Dear colleague,

The $F^{-3/2}$ law for cascade capture by an attractive centre assumes that the capture sphere is transparent: a carrier which could be captured near its far side has not already been captured near its front. For the doubly charged oxygen vacancy in HfO$_2$ that you are studying, I have worked out what follows when this assumption is dropped.

**The law and its premises**

Let the vacancy carry charge $+Ze$ with $Z=2$, and let $e>0$ be the elementary charge. The oxide is a uniform medium of permittivity $\varepsilon=\varepsilon_r\varepsilon_0$, and $F$ is the magnitude of the field in it. Along the direction in which the field pulls an electron away from the centre, its potential energy at distance $z$ is

$$U(z)=-\frac{Ze^2}{4\pi\varepsilon z}-eFz .$$

The slope vanishes at the saddle radius

$$r_s=\sqrt{\frac{Ze}{4\pi\varepsilon F}} .$$

The Onsager radius, where the Coulomb energy equals $kT_e$ at carrier temperature $T_e$, is $r_C=Ze^2/(4\pi\varepsilon kT_e)$. The model takes the smaller of the two as the radius $r$ of a capture sphere. I consider fields for which $r_s<r_C$, so $r=r_s$.

Four more premises define the model:

- Electrons arrive as a uniform beam of density $n$ and speed $v$.
- They cross the sphere in straight lines until they collide.
- Their mean free path $l$ is independent of position and field.
- Every collision inside the sphere leads to capture.

**Where transparency enters**

Collisions occur at the rate $nv/l$ per unit volume. Multiplying by the volume of the sphere and dividing by the incident flux $nv$ gives

$$\sigma_0=\frac{4\pi}{3}\frac{r_s^3}{l}\propto F^{-3/2}.$$

The multiplication by the full volume is the step in question. It uses the incident density $n$ everywhere inside, although each capture removes an electron from the beam. After a path $s$ inside the sphere, the surviving density is $n e^{-s/l}$.

**The correction**

A ray with impact parameter $b$ has a chord of length $s=2\sqrt{r_s^2-b^2}$ and is captured with probability $1-e^{-s/l}$. Hence

$$\sigma=\int_0^{r_s}2\pi b\left(1-e^{-s/l}\right)db .$$

Expand the probability as $s/l-s^2/(2l^2)+s^3/(6l^3)-\dots$. The first term returns $\sigma_0$. For the second,

$$\int_0^{r_s}2\pi b\,s^2\,db=2\pi r_s^4 ,$$

so it contributes $-\pi r_s^4/l^2$. With $u=r_s/l$ and $\eta=\sigma/\sigma_0$,

$$\eta=1-\frac34u+\frac25u^2-\dots$$

The first correction is therefore a fractional loss of $3r_s/(4l)$. For $y\ge0$, the probability $1-e^{-y}$ lies between $y-y^2/2$ and $y-y^2/2+y^3/6$. The true loss $1-\eta$ thus lies between $\frac34u-\frac25u^2$ and $\frac34u$, and the first correction overstates it by at most $\frac25u^2$.

The integral can also be done in closed form. Since $2\pi b\,db=-(\pi/2)s\,ds$,

$$\sigma=\frac{\pi}{2}\int_0^{2r_s}s\left(1-e^{-s/l}\right)ds ,$$

and therefore

$$\eta(u)=\frac{3}{4u}\left[1-\frac{1-(1+2u)e^{-2u}}{2u^2}\right].$$

**What happens to the power law**

Define the local exponent $p=-d\ln\sigma/d\ln F$. Because $u\propto F^{-1/2}$,

$$p=\frac32+\frac{u}{2\eta}\frac{d\eta}{du}=\frac32-\frac38u+\dots$$

To first order, the fall with field is gentler than $F^{-3/2}$. A lower field enlarges the sphere, and a larger sphere shadows more of its own volume.

In the opposite limit, $u\to\infty$, every ray that meets the sphere is captured. Then $\sigma\to\pi r_s^2=Ze/(4\varepsilon F)$ and $p\to1$. Drift-limited capture has the same power of field but a different area. By Gauss's law the field lines leaving the centre carry flux $Ze/\varepsilon$, so far away they fill an area $Ze/(\varepsilon F)$. Electrons drifting along those lines are swept in from four times the area that straight rays offer.

**Size for your vacancy**

For the oxide I take an assumed relative permittivity of 20, an assumed mean free path of 5 nm and an assumed carrier temperature of 600 K, all held fixed as the field changes. The Onsager radius is then 2.79 nm, larger than every saddle radius in the table. The loss columns are fractions of $\sigma_0$.

| $F$ (V/nm) | $r_s$ (nm) | $r_s/l$ | first correction $3r_s/(4l)$ | full loss $1-\eta$ | exponent $p$ |
|---|---|---|---|---|---|
| 0.05 | 1.70 | 0.339 | 0.255 | 0.214 | 1.39 |
| 0.1 | 1.20 | 0.240 | 0.180 | 0.159 | 1.42 |
| 0.2 | 0.849 | 0.170 | 0.127 | 0.117 | 1.44 |

In the middle row, the transparent sphere gives $\sigma_0=$ 1.45 nm$^2$, and shadowing reduces this to 1.22 nm$^2$. Quadrupling the field, from the first row to the last, halves both $r_s$ and the first correction.

These losses belong to the model and depend on the assumed $l$. If I shorten the path to an assumed 2 nm at 0.1 V/nm, the first correction becomes 0.450 and the full loss 0.336. The closed form is then the one to use, since the two differ by 0.114 of $\sigma_0$.

The charge state matters through $r_s$, which depends on $Z/F$. Once the vacancy has captured one electron, $Z=1$, and its saddle radius equals that of the doubly charged centre at twice the field. With the same $l$, the first correction for the next capture is smaller by a factor $\sqrt2$.

**How to use this with your data**

Suppose you extract a mean free path by inserting a measured cross-section into the transparent formula. Within the model, you obtain

$$l_{\rm app}=\frac{4\pi r_s^3}{3\sigma}=\frac{l}{\eta}=l+\frac34r_s+\dots$$

The first-order error is a length, three quarters of the saddle radius, whatever the value of $l$. At 0.1 V/nm, the true 5 nm would appear as 5.95 nm.

This suggests a test. Plot $4\pi r_s^3/(3\sigma)$ against $r_s$, using the known $Z$, $\varepsilon$ and $F$. Under the premises above, the curve extrapolates to $l$ at $r_s=0$ and leaves that point with slope $3/4$. A transparent sphere would give a horizontal line.

The shadowed sphere is compared with the transparent one in this plot of the apparent mean free path $4\pi r_s^3/(3\sigma)$ against $r_s$, with the true path held at the assumed 5 nm. The full curve leaves the transparent line at once, first along the straight line of slope $3/4$ and then bending above it as the saddle radius grows.

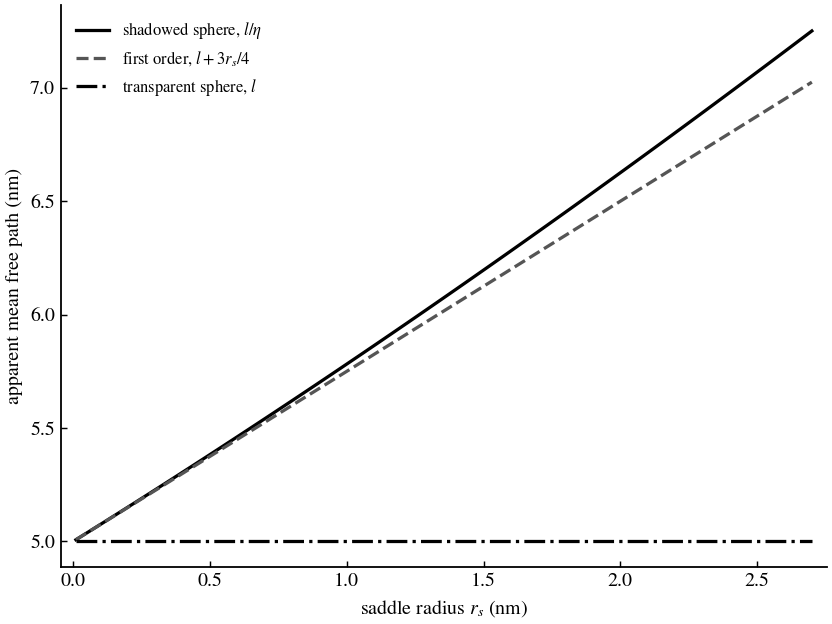

